DROP CALORIMETRY: FROM ENTHALPY INCREMENTS TO THE TRUE HEAT CAPACITY

Conventions. H, S and the heat capacities of the sample are molar, and the pressure is fixed. T₀ = 298.15 K is the reference temperature.

ΔH(T) = H(T) − H(T₀), the enthalpy increment
Cp(T) = dH/dT, the true heat capacity
C₀ = Cp(T₀)
Cm(T) = ΔH(T)/(T − T₀), the mean heat capacity
u = T − T₀

The sample stays in one solid phase from T₀ to the highest drop temperature, and H is a smooth function of T.

Metals A and B are model solids that stand in for Mo and W contact layers above 1500 K. Their calorimeter readings are made up, and their other data are assumed. The results belong to the models.

PROBLEM 1. What a drop measures

A capsule holding n moles of sample is heated to T and dropped into a calorimeter that ends at T₀. The calorimeter receives the heat Q_full. The empty capsule, dropped from the same T, delivers Q_empty. Both drops lose the same heat L on the way. Find ΔH(T). Evaluate it for n = 0.05 mol of metal A dropped from 1600 K, with Q_full = 2647.5 J and Q_empty = 820 J.

Solution 1

At constant pressure the heat given off equals the fall in enthalpy. Let K be the enthalpy increment of the capsule. Then

Q_full = K + n ΔH − L
Q_empty = K − L

Subtraction removes both K and L:

ΔH(T) = (Q_full − Q_empty)/n

For the drop of metal A, ΔH = 36550 J/mol.

The drop gives an integral of Cp from T₀ to T. It does not give Cp at T.

PROBLEM 2. Mean and true heat capacity

(a) Express Cp(T) through Cm(T) and its slope.
(b) Find the limit of Cm as T → T₀.
(c) Two drops, from T₂ and T₃, give mean heat capacities Cm₂ and Cm₃. Write the secant slope of ΔH in the same form as (a). Evaluate it for metal A, with ΔH = 51200 J/mol at T₂ = 2050 K and 66910 J/mol at T₃ = 2500 K.

Solution 2

(a) By definition ΔH = (T − T₀) Cm. H(T₀) is a constant, so the derivative of ΔH is Cp. The product rule gives

Cp = Cm + (T − T₀) dCm/dT

Where Cm rises with T, the true heat capacity lies above the mean one.

(b) Cm is the difference quotient of H between T₀ and T. Its limit is the derivative at T₀, so Cm → C₀.

(c) Put u₂ = T₂ − T₀ and u₃ = T₃ − T₀. The secant slope is (u₃Cm₃ − u₂Cm₂)/(u₃ − u₂). The numerator splits as

u₃Cm₃ − u₂Cm₂ = ½(u₃ − u₂)(Cm₃ + Cm₂) + ½(u₃ + u₂)(Cm₃ − Cm₂)

Division by u₃ − u₂ = T₃ − T₂ gives

[ΔH(T₃) − ΔH(T₂)]/(T₃ − T₂) = ½(Cm₂ + Cm₃) + ½(u₂ + u₃)(Cm₃ − Cm₂)/(T₃ − T₂)

This is the formula of (a) with averages in place of point values. For metal A:

Cm₂ = 29.2 J/(mol K)
Cm₃ = 30.4 J/(mol K)
secant slope = 34.9 J/(mol K)

The secant slope exceeds both means.

PROBLEM 3. Four constants, two constraints

Represent the increment by

ΔH = aT + bT² + c/T + d

(a) Impose ΔH(T₀) = 0 and Cp(T₀) = C₀, and eliminate a and d.
(b) Find Cp − Cm.
(c) By how much does the secant slope between T₂ and T₃ differ from Cp at the midpoint M = (T₂ + T₃)/2?

Solution 3

(a) The first constraint fixes d:

d = −aT₀ − bT₀² − c/T₀

Differentiation gives Cp = a + 2bT − c/T². The second constraint fixes a:

a = C₀ − 2bT₀ + c/T₀²

Insert d, then subtract C₀(T − T₀) with C₀ = a + 2bT₀ − c/T₀². The terms in a cancel. The terms in b leave

b(T² − T₀²) − 2bT₀(T − T₀) = b(T − T₀)²

The terms in c leave

c(1/T − 1/T₀) + c(T − T₀)/T₀² = c(T − T₀)[1/T₀² − 1/(T T₀)] = c(T − T₀)²/(T T₀²)

Together:

ΔH = C₀(T − T₀) + (T − T₀)² [b + c/(T T₀²)]

Two free constants remain, b and c.

(b) Division of ΔH by T − T₀, in its form with a, gives Cm = a + b(T + T₀) − c/(T T₀). Subtract this from Cp:

Cp − Cm = (T − T₀)[b + c/(T₀T²)]

The formula of Problem 2 gives the same, since dCm/dT = b + c/(T₀T²).

(c) The secant slope is a + b(T₂ + T₃) − c/(T₂T₃). At the midpoint, Cp = a + b(T₂ + T₃) − c/M². The terms in a and b agree, and the difference is

secant slope − Cp(M) = c[1/M² − 1/(T₂T₃)] = −c(T₃ − T₂)²/[T₂T₃(T₂ + T₃)²]

For c = 0 the secant slope equals Cp at the midpoint.

PROBLEM 4. The Shomate function

Define, for T ≠ T₀,

y(T) = T[ΔH − C₀(T − T₀)]/(T − T₀)²

(a) Show that y is a straight line in T for the increment of Problem 3.
(b) Show the converse.
(c) Write Cp(T) through C₀, the slope and the intercept.

Solution 4

(a) Problem 3 gives ΔH − C₀(T − T₀) = (T − T₀)²[b + c/(T T₀²)]. Multiply by T/(T − T₀)²:

y(T) = bT + c/T₀²

The slope is b. The intercept at T = 0 is j = c/T₀². Both y and j have the unit of a heat capacity.

(b) Suppose y = bT + j. Solving the definition for the increment gives

ΔH = C₀(T − T₀) + (T − T₀)²(b + j/T)

Expanded, this contains terms in T², T, 1/T and a constant. It vanishes at T₀ and has slope C₀ there. It is therefore the constrained form of Problem 3 with c = jT₀². A straight plot of y is equivalent to that form over the range plotted.

(c) Start from Cp = a + 2bT − c/T². Insert a = C₀ − 2bT₀ + j and c = jT₀²:

Cp(T) = C₀ + 2b(T − T₀) + j(1 − T₀²/T²)

The slope of the plot enters Cp with the factor 2.

PROBLEM 5. Weights

Each ΔH carries an independent error of zero mean and standard deviation σ, assumed to be 20 J/mol. C₀ is held fixed and T is free of error.

(a) Find the standard deviation of y. Compare drops from 400 K, 1600 K and 2500 K.
(b) Choose weights so that the fit of the line is also the least-squares fit of the enthalpies.
(c) Find the standard deviation of the fitted Cp(T).

Solution 5

(a) ΔH enters y with the factor T/u². Hence

σ_y = σT/(T − T₀)²

Its derivative is −σ(T + T₀)/(T − T₀)³, which is negative above T₀. Drops from higher temperature fix y more closely. In J/(mol K):

400 K: σ_y = 0.77
1600 K: σ_y = 0.019
2500 K: σ_y = 0.010

(b) Let r be the measured minus the fitted ΔH. Then r = (u²/T)(y − bT − j). The sum of r² over all drops equals the sum of w(y − bT − j)² with

w = (T − T₀)⁴/T²

These weights make the two fits identical. Setting the derivatives with respect to j and b to zero gives

T̄ = Σ wT/Σ w
ȳ = Σ wy/Σ w
D = Σ w(T − T̄)²
b = Σ w(T − T̄)y/D
j = ȳ − bT̄

(c) The variance of each y is σ²/w. It follows that Var(ȳ) = σ²/Σ w and Var(b) = σ²/D. The covariance of ȳ and b is proportional to Σ w(T − T̄), which is zero. Write f = 1 − T₀²/T² and insert j = ȳ − bT̄ into the result of Problem 4:

Cp = C₀ + f ȳ + (2u − f T̄) b

The two variances add:

σ(Cp)² = σ²[f²/Σ w + (2u − f T̄)²/D]

PROBLEM 6. A wrong C₀

Two error-free drops, from T₁ and T₃ > T₁ > T₀, fix the line. The value used for C₀ is too large by ε. Find the resulting error of Cp at T₃ and at T₁. Evaluate both for T₁ = 1600 K and T₃ = 2500 K.

Solution 6

The definition of y gives the shift δy = −εT/(T − T₀) = −ε − εT₀/(T − T₀). Write u₁ = T₁ − T₀ and u₃ = T₃ − T₀. The line through the two shifted points has

δb = [δy(T₃) − δy(T₁)]/(T₃ − T₁) = εT₀/(u₁u₃)
δj = δy(T₃) − T₃ δb = −εT₁T₃/(u₁u₃)

The error of the heat capacity is

δCp(T) = ε + 2δb(T − T₀) + δj(1 − T₀²/T²)

At T₃, use 1 − T₀²/T₃² = u₃(T₃ + T₀)/T₃²:

δCp(T₃) = ε[1 + 2T₀/u₁ − T₁(T₃ + T₀)/(u₁T₃)] = εT₀(T₃ − T₁)/[T₃(T₁ − T₀)]

The roles of T₁ and T₃ can be exchanged:

δCp(T₁) = −εT₀(T₃ − T₁)/[T₁(T₃ − T₀)]

The ratios δCp/ε are 0.0824 at T₃ and −0.0762 at T₁. For these two drops, less than a tenth of the error in C₀ reaches Cp at either end.

PROBLEM 7. Entropy and the third law

Find S(T) − S(T₀) from C₀, b and j. State what else the absolute entropy requires.

Solution 7

At constant pressure dS = (Cp/T) dT. With Cp = a + 2bT − c/T²,

S(T) − S(T₀) = a ln(T/T₀) + 2b(T − T₀) + (c/2)(1/T² − 1/T₀²)

Insert a = C₀ − 2bT₀ + j and c = jT₀²:

S(T) − S(T₀) = (C₀ − 2bT₀ + j) ln(T/T₀) + 2b(T − T₀) − (j/2)(1 − T₀²/T²)

For a perfect crystal in internal equilibrium the third law sets S = 0 at T = 0. If no phase transition lies below T₀, then

S(T₀) = ∫ (Cp/T) dT from 0 to T₀

This integral needs Cp below T₀, which the drops from above T₀ do not supply.

PROBLEM 8. Two refractory model metals above 1500 K

Metals A and B are dropped from three temperatures. The assumed values of C₀ are 24.0 J/(mol K) for A and 24.5 J/(mol K) for B. The increments, in J/mol, are:

T = 1600 K: A 36550, B 34960
T = 2050 K: A 51200, B 48290
T = 2500 K: A 66910, B 62180

(a) Form y and fit the line.
(b) Test the fit against the readings, with σ from Problem 5.
(c) Find Cp, Cm and S(T) − S(T₀) at 2000 K.
(d) Compare the fitted Cp with the secant slope of the upper two drops.

Solution 8

(a) The definition of Problem 4 gives, in J/(mol K):

T = 1600 K: y = 5.01 for A, 2.89 for B
T = 2050 K: y = 6.12 for A, 3.59 for B
T = 2500 K: y = 7.25 for A, 4.25 for B

The weights of Problem 5 give T̄ = 2217 K and the lines

A: b = 0.00250 J/(mol K²), j = 0.998 J/(mol K)
B: b = 0.00150 J/(mol K²), j = 0.511 J/(mol K)

(b) The residuals r = (u²/T)(y − bT − j), in J/mol, in order of rising T:

A: 9.8, -13.8, 5.3
B: -10.9, 15.5, -6.0

All six are smaller in magnitude than σ = 20 J/mol. The readings are compatible with a straight line at that error.

(c) The true heat capacity follows from Problem 4. The mean one is Cm = C₀ + (T − T₀)(b + j/T). At 2000 K, in J/(mol K):

A: Cp = 33.49, Cm = 29.11, S(T) − S(T₀) = 52.77
B: Cp = 30.09, Cm = 27.48, S(T) − S(T₀) = 50.75

With C₀ held fixed, the reading errors give Cp a standard deviation of 0.029 J/(mol K). It is the same for both metals, because it depends on σ and the temperatures alone.

Taking the mean value for the true one would put the heat capacity too low by 13 percent for A and by 8.7 percent for B.

How does the gap between the true and the mean heat capacity change over the range of the drops? The plot shows Cp and Cm from the fitted lines between 1600 K and 2500 K, with C₀ held at 24.0 J/(mol K) for A and 24.5 J/(mol K) for B. For each metal Cp lies above Cm throughout, and the gap widens as T rises.

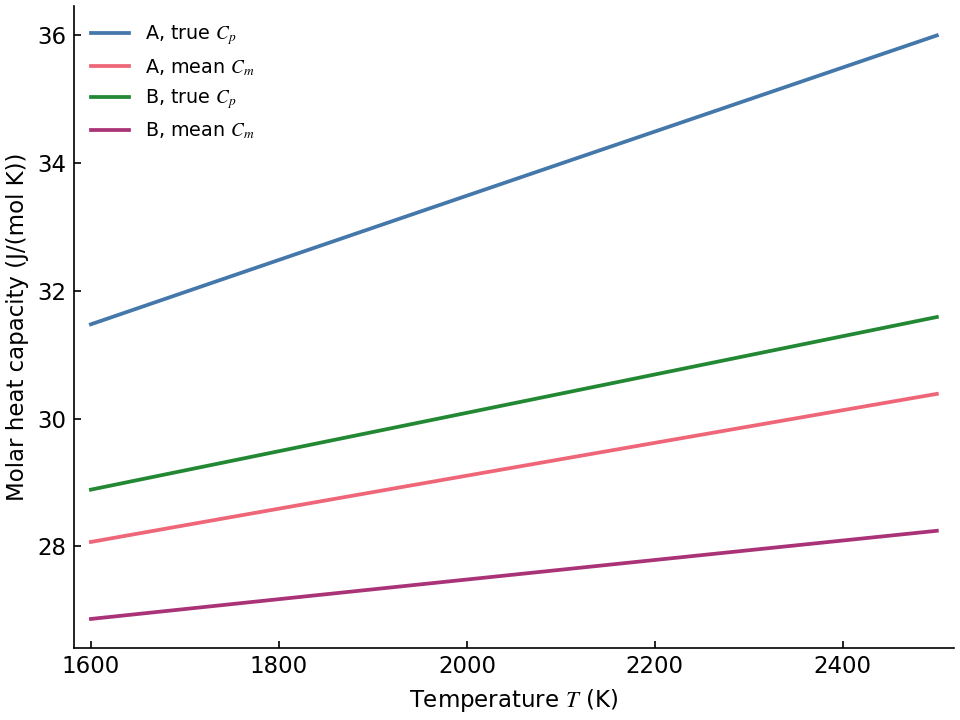

(d) The midpoint of the upper two drops is M = 2275 K. In J/(mol K):

A: secant slope 34.91, fitted Cp(M) 34.87
B: secant slope 30.87, fitted Cp(M) 30.91

The errors of two readings give the secant slope a standard deviation of √2 σ/(T₃ − T₂) = 0.063 J/(mol K). Both differences are smaller than this.

For both model metals, C₀ and the straight line yield the true heat capacity from 1600 K to 2500 K:

Cp(T) = C₀ + 2b(T − T₀) + j(1 − T₀²/T²)